Dear colleague,

The static output conductance of your silicon-on-insulator nMOSFET can be negative while its conductance at constant temperature is positive. I first derive the relation between the two, then check it on a model with one temperature variable that can be solved in closed form.

**The general relation**

Hold the gate bias fixed, ground the source and neglect gate current and series resistance. Let the drain current be a function $F(V_d,T)$ of drain voltage and channel temperature, and let the channel sit above the ambient temperature $T_0$ by an amount proportional to the dissipated power:

$$I_d=F(V_d,T),\qquad T=T_0+R_{th}I_dV_d .$$

The thermal resistance $R_{th}$ is taken as constant. Define

$$g=\left(\frac{\partial F}{\partial V_d}\right)_T,\qquad a=\left(\frac{\partial F}{\partial T}\right)_{V_d},$$

both evaluated at the actual channel temperature $T$, not at $T_0$. Along a slow sweep at constant $T_0$,

$$dI_d=g\,dV_d+a\,R_{th}\,(I_d\,dV_d+V_d\,dI_d).$$

Collecting the terms in $dI_d$ gives the static conductance

$$g_{st}=\frac{dI_d}{dV_d}=\frac{g+aR_{th}I_d}{1-aR_{th}V_d},$$

provided the denominator is not zero. For $a<0$ and $V_d>0$ the denominator exceeds 1, so $g_{st}$ is negative if and only if $-aR_{th}I_d>g$.

**A model with one thermal node**

Take the channel at a single temperature, let all heat leave downwards through the buried oxide, and hold the lower face of the oxide at $T_0$. With uniform heat flow through an area $A$,

$$R_{th}=\frac{t_{box}}{\kappa A}.$$

Your oxide has $t_{box}=$ 150 nm. I assume an oxide conductivity $\kappa=$ 1.4 W/(m K) and a heated area of 10 µm by 1 µm. This gives $R_{th}=$ 1.07 × 10⁴ K/W.

For the current in saturation I assume a law linear in voltage and linear in temperature:

$$F(V_d,T)=J(V_d)\,[1-\beta(T-T_0)],\qquad J(V_d)=I_0+g_0V_d .$$

Here $J$ is the current the transistor would carry if it stayed at $T_0$. The assumed parameters are $I_0=$ 4 mA, $g_0=$ 0.3 mA/V and $\beta=$ 0.0015 K⁻¹, with saturation assumed from 0.5 V upwards. The numbers below therefore belong to this model, not to your particular transistor.

Inserting $T-T_0=R_{th}I_dV_d$ gives an equation linear in $I_d$, with the single solution

$$I_d=\frac{J}{1+\beta R_{th}V_dJ},\qquad\text{or}\qquad \frac{1}{I_d}=\frac{1}{J}+\beta R_{th}V_d .$$

Self-heating adds a term proportional to $V_d$ to the reciprocal current. Differentiating the second form, with $dJ/dV_d=g_0$, yields

$$g_{st}=I_d^2\left(\frac{g_0}{J^2}-\beta R_{th}\right).$$

**Comparison with the general relation**

The solution also gives $1-\beta(T-T_0)=I_d/J$. The two isothermal derivatives at the operating point are therefore

$$g=g_0\frac{I_d}{J},\qquad a=-\beta J,$$

and the denominator is $1-aR_{th}V_d=1+\beta R_{th}V_dJ=J/I_d$. Substitution into the general relation gives

$$\frac{g_0I_d/J-\beta JR_{th}I_d}{J/I_d}=I_d^2\left(\frac{g_0}{J^2}-\beta R_{th}\right),$$

which is the directly differentiated result.

At two drain voltages the model gives:

| Quantity | Lower bias | Higher bias |
|---|---:|---:|
| $V_d$ (V) | 0.7 | 1.8 |
| $I_d$ (mA) | 4.020 | 4.013 |
| $T-T_0$ (K) | 30.1 | 77.4 |
| $g$ (µA/V) | 286 | 265 |
| $a$ (µA/K) | −6.32 | −6.81 |
| $-aR_{th}I_d$ (µA/V) | 272 | 293 |
| $g_{st}$ (µA/V) | 13.8 | −24.4 |

At the lower bias the isothermal term is larger; at the higher bias the thermal term is larger, and the static slope has changed sign.

**Where the slope changes sign**

Since $J$ rises with $V_d$, the bracket in $g_{st}$ falls steadily and has one zero, at

$$J_*=\sqrt{\frac{g_0}{\beta R_{th}}},\qquad V_*=\frac{J_*-I_0}{g_0}.$$

Here $V_*=$ 1.07 V, which lies inside the saturation range. The slope passes from positive to negative there, so the current has its maximum,

$$I_{max}=\frac{J_*^2}{2J_*-I_0},$$

equal to 4.022 mA.

The static conductance falls through zero exactly where the thermal term $-aR_{th}I_d$ overtakes the isothermal conductance $g$, while $g$ itself stays positive throughout. All three are plotted against drain voltage from the assumed onset of saturation upwards, with the oxide thickness fixed at 150 nm and the other model parameters as given above.

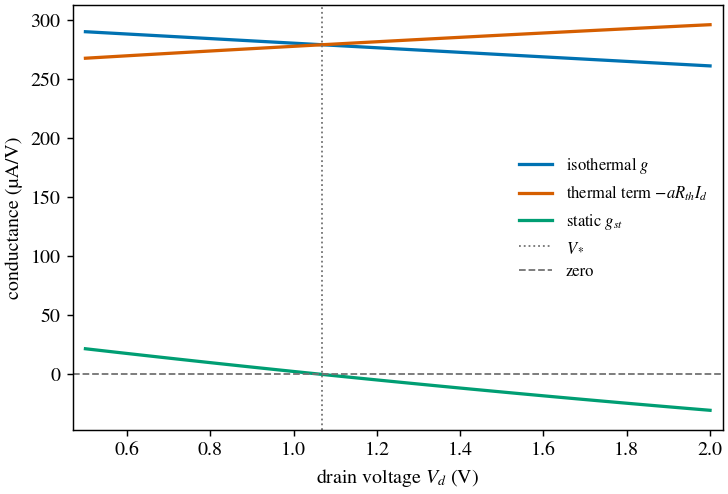

The same condition can be read as a limit on the oxide thickness. At fixed $V_d$ the slope is negative when

$$t_{box}>\frac{g_0\kappa A}{\beta J^2}.$$

At 1.8 V this threshold is 136 nm, below your oxide thickness. With the other parameters unchanged, a buried oxide thinner than the threshold would give a positive slope at that bias.

**Which $g$ belongs in the formula**

The conductance $g_0$ at ambient temperature must not replace $g$. At 1.8 V that replacement would predict a static conductance of 6.36 µA/V instead of −24.4 µA/V: the sign itself would be wrong. The channel is hotter than ambient by 77.4 K, and in this model its isothermal conductance is reduced by the factor $I_d/J=$ 0.884.

**Correcting your static data**

The derivative $a$ also needs care. If you change the chuck temperature $T_0$ at fixed voltages and record the static current, self-heating changes too. What you obtain is

$$s=\frac{dI_d}{dT_0}=\frac{a}{1-aR_{th}V_d},$$

because $dI_d=a(dT_0+R_{th}V_d\,dI_d)$. It follows that $1+sR_{th}V_d=1/(1-aR_{th}V_d)$. Eliminating $a$ from the general relation gives

$$g=\frac{g_{st}-sR_{th}I_d}{1+sR_{th}V_d}.$$

Every quantity on the right is static, once $R_{th}$ is known and is independent of $T_0$.

In the model $s=-\beta I_d$ at the reference ambient temperature. At 1.8 V this is −6.02 µA/K, whereas $a$ is −6.81 µA/K. Inserting $s$ and the negative static slope into the last formula returns $g=$ 265 µA/V, the isothermal value in the table.

For your data, the order of work is then: take $g_{st}$ from the slow drain sweep, take $s$ from slow sweeps at neighbouring chuck temperatures, and combine them with $R_{th}$ at the same bias point. The result is the conductance at the channel temperature $T_0+R_{th}I_dV_d$, and it should be reported with that temperature.